# Planar ion-matrix sheath thickness

## Statement

A planar conducting wafer borders a uniform plasma of singly charged positive ions with number density $n_0$. Its potential is stepped to $-V_0$ relative to the bulk plasma, with $V_0>0$. If the ions have not yet moved and all electrons have left a layer next to the wafer, that layer has the thickness

$$s_0=\sqrt{\frac{2\varepsilon_0V_0}{e\,n_0}} .$$

With $x$ measured from the wafer into the plasma, the potential in the layer is

$$\phi(x)=-V_0\left(1-\frac{x}{s_0}\right)^2,\qquad 0\le x\le s_0 .$$

The field at the wafer points towards the wafer and has the magnitude

$$E_w=\frac{2V_0}{s_0}=\sqrt{\frac{2e\,n_0V_0}{\varepsilon_0}} .$$

The number of ions uncovered per unit area is

$$N_0=n_0s_0=\sqrt{\frac{2\varepsilon_0n_0V_0}{e}} .$$

Here $e>0$ is the elementary charge and $\varepsilon_0$ the vacuum permittivity. SI equations are used throughout.

## Premises

1. **Geometry.** The wafer surface is the plane $x=0$, the plasma fills $x>0$, and all quantities depend on $x$ alone.
2. **Initial state.** Before the step, ions and electrons both have the density $n_0$ up to the wafer surface.
3. **Immobile ions.** At the instant considered, the ion density is still $n_0$ everywhere in $x>0$.
4. **Expelled electrons.** The electron density is zero for $0<x<s$ and $n_0$ for $x>s$. The edge $x=s$ carries no sheet charge. The length $s$ is unknown at this stage.
5. **Potentials.** The field is electrostatic, $\phi=0$ for $x\ge s$, and $\phi(0)=-V_0$.

## Proof

**Charge density.** By premises 3 and 4, the charge density is

$$\rho(x)=\begin{cases}e\,n_0,&0<x<s,\\0,&x>s.\end{cases}$$

Poisson's equation in the layer is therefore

$$\frac{d^2\phi}{dx^2}=-\frac{e\,n_0}{\varepsilon_0},\qquad 0<x<s .$$

**Conditions at the edge.** Since $\phi=0$ for $x\ge s$, the field vanishes on the plasma side of the edge. Gauss's law, applied to a thin box enclosing the edge, makes the field continuous there because the edge carries no sheet charge. The potential is continuous because the field is finite. Hence

$$\phi(s)=0,\qquad \phi'(s)=0 .$$

**First integration.** Integrating Poisson's equation from $x$ to $s$ gives

$$\phi'(s)-\phi'(x)=-\frac{e\,n_0}{\varepsilon_0}(s-x).$$

With $\phi'(s)=0$ this becomes

$$\phi'(x)=\frac{e\,n_0}{\varepsilon_0}(s-x).$$

The field component $E_x=-\phi'$ is negative in the layer, so it points towards the wafer. Its magnitude rises linearly from zero at the edge to its largest value at the wafer.

**Second integration.** Integrating again from $x$ to $s$ gives

$$\phi(s)-\phi(x)=\frac{e\,n_0}{\varepsilon_0}\int_x^s(s-x')\,dx'
=\frac{e\,n_0}{2\varepsilon_0}(s-x)^2 .$$

Since $\phi(s)=0$,

$$\phi(x)=-\frac{e\,n_0}{2\varepsilon_0}(s-x)^2 .$$

**Thickness.** The remaining condition, $\phi(0)=-V_0$, fixes $s$:

$$V_0=\frac{e\,n_0s^2}{2\varepsilon_0}.$$

A thickness is positive, so the positive root applies, and $s=s_0=\sqrt{2\varepsilon_0V_0/(e\,n_0)}$. Substituting $e\,n_0/(2\varepsilon_0)=V_0/s_0^2$ into the potential gives the stated parabola.

**Wall field.** At $x=0$ the first integral gives

$$E_w=\phi'(0)=\frac{e\,n_0s_0}{\varepsilon_0}.$$

The thickness equation also reads $e\,n_0s_0/\varepsilon_0=2V_0/s_0$, so $E_w=2V_0/s_0$. Inserting $s_0$ gives the form with the square root. Multiplying $s_0$ by $n_0$ gives $N_0$. This completes the proof. $\square$

## Consequences

**Mean field.** The mean field across the layer is $V_0/s_0$. The wall field is twice this value, because the field falls linearly to zero at the edge.

**Scaling.** At fixed density, a fourfold voltage doubles $s_0$, $E_w$ and $N_0$. At fixed voltage, a fourfold density halves $s_0$ and doubles $E_w$ and $N_0$.

**Charge balance.** The field inside the conducting wafer is zero. Gauss's law at its surface then gives the surface charge

$$\sigma=\varepsilon_0E_x(0)=-\varepsilon_0E_w=-e\,n_0s_0 .$$

This cancels the ion charge $e\,n_0s_0$ per unit area in the layer, in agreement with the field-free plasma beyond the edge.

**Field energy.** The electrostatic energy per unit area is

$$w=\frac{\varepsilon_0}{2}\int_0^{s_0}E_w^2\left(1-\frac{x}{s_0}\right)^2dx
=\frac{\varepsilon_0E_w^2s_0}{6}
=\frac{2\varepsilon_0V_0^2}{3s_0}.$$

## Effect of a finite electron temperature

The sharp edge in premise 4 can be replaced by electrons in thermal equilibrium at temperature $T_e$. Let $\theta=k_BT_e/e$ be this temperature expressed as a voltage. The electron density is then $n_0\exp(\phi/\theta)$, with $\phi\to0$ and $\phi'\to0$ deep in the plasma. The ions remain immobile, and $\phi$ rises from $-V_0$ at the wafer to zero. Poisson's equation becomes

$$\phi''=-\frac{e\,n_0}{\varepsilon_0}\left[1-\exp\!\left(\frac{\phi}{\theta}\right)\right].$$

Multiplication by $\phi'$ turns the left side into the derivative of $\phi'^2/2$. Integration from $x$ to infinity then gives

$$\frac{\phi'(x)^2}{2}=\frac{e\,n_0}{\varepsilon_0}\int_{\phi(x)}^{0}\left[1-\exp\!\left(\frac{\varphi}{\theta}\right)\right]d\varphi .$$

At the wafer the lower limit is $-V_0$, and the integral equals $V_0-\theta\,[1-\exp(-V_0/\theta)]$. The magnitude of the wall field is therefore

$$E_\theta=E_w\sqrt{1-y},\qquad y=\frac{\theta}{V_0}\left[1-\exp\!\left(-\frac{V_0}{\theta}\right)\right].$$

For positive $u$, $0<1-\exp(-u)<u$. With $u=V_0/\theta$ this gives $0<y<1$, and also $y<\theta/V_0$. The relative reduction of the wall field is

$$1-\sqrt{1-y}=\frac{y}{1+\sqrt{1-y}}<y<\frac{\theta}{V_0}.$$

By Gauss's law, the net space charge per unit area is $\varepsilon_0E_\theta$. The equivalent thickness $\varepsilon_0E_\theta/(e\,n_0)$ of a fully uncovered layer is thus smaller than $s_0$ by the same factor $\sqrt{1-y}$. As $\theta/V_0\to0$, both the wall field and the equivalent thickness tend to the values in the statement.

## Numerical illustration: nitrogen plasma at a silicon wafer

Consider a model of nitrogen plasma immersion implantation in which a doped silicon wafer is treated as a planar conductor. The voltage step is $V_0=$ 20 kV. The plasma contains singly charged nitrogen ions at an assumed total density $n_0=$ 10¹⁰ cm$^{-3}$. Their division between atomic and molecular ions does not enter, because the formulas contain the charge density and no ion mass.

The thickness formula gives

$$s_0=\sqrt{\frac{2\varepsilon_0V_0}{e\,n_0}}=$$ 14.9 mm.

The other quantities follow from this thickness:

| Quantity | Formula | Value |
|---|---|---|
| Wall field | $2V_0/s_0$ | 2.69 × 10⁶ V/m |
| Uncovered ions per area | $n_0s_0$ | 1.49 × 10¹⁰ cm$^{-2}$ |
| Field energy per area | $2\varepsilon_0V_0^2/(3s_0)$ | 0.159 J/m$^2$ |

For an assumed electron temperature of $\theta=$ 3 V, the relative reduction of the wall field is $1-\sqrt{1-y}=$ 7.50 × 10⁻⁵. The equivalent thickness is reduced by the same fraction. These values belong to the model with the stated density and electron temperature.

The sharp-edge wall field $E_w$ is compared with the field $E_\theta$ for thermal electrons as the voltage step varies, with $n_0=$ 10¹⁰ cm$^{-3}$ and $\theta=$ 3 V held fixed. At $V_0=\theta$ the thermal electrons lower the wall field to 0.61 of the sharp-edge value. The two curves separate further at smaller steps and merge when $V_0$ is much larger than $\theta$.

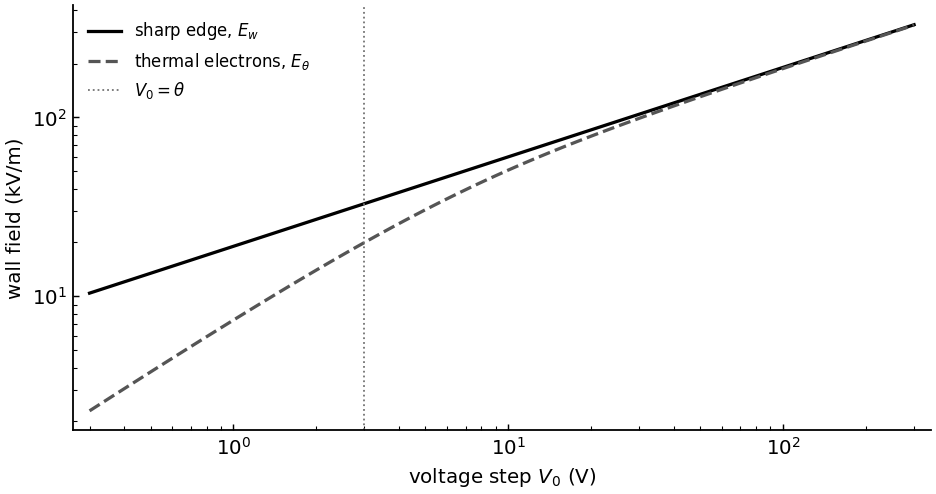

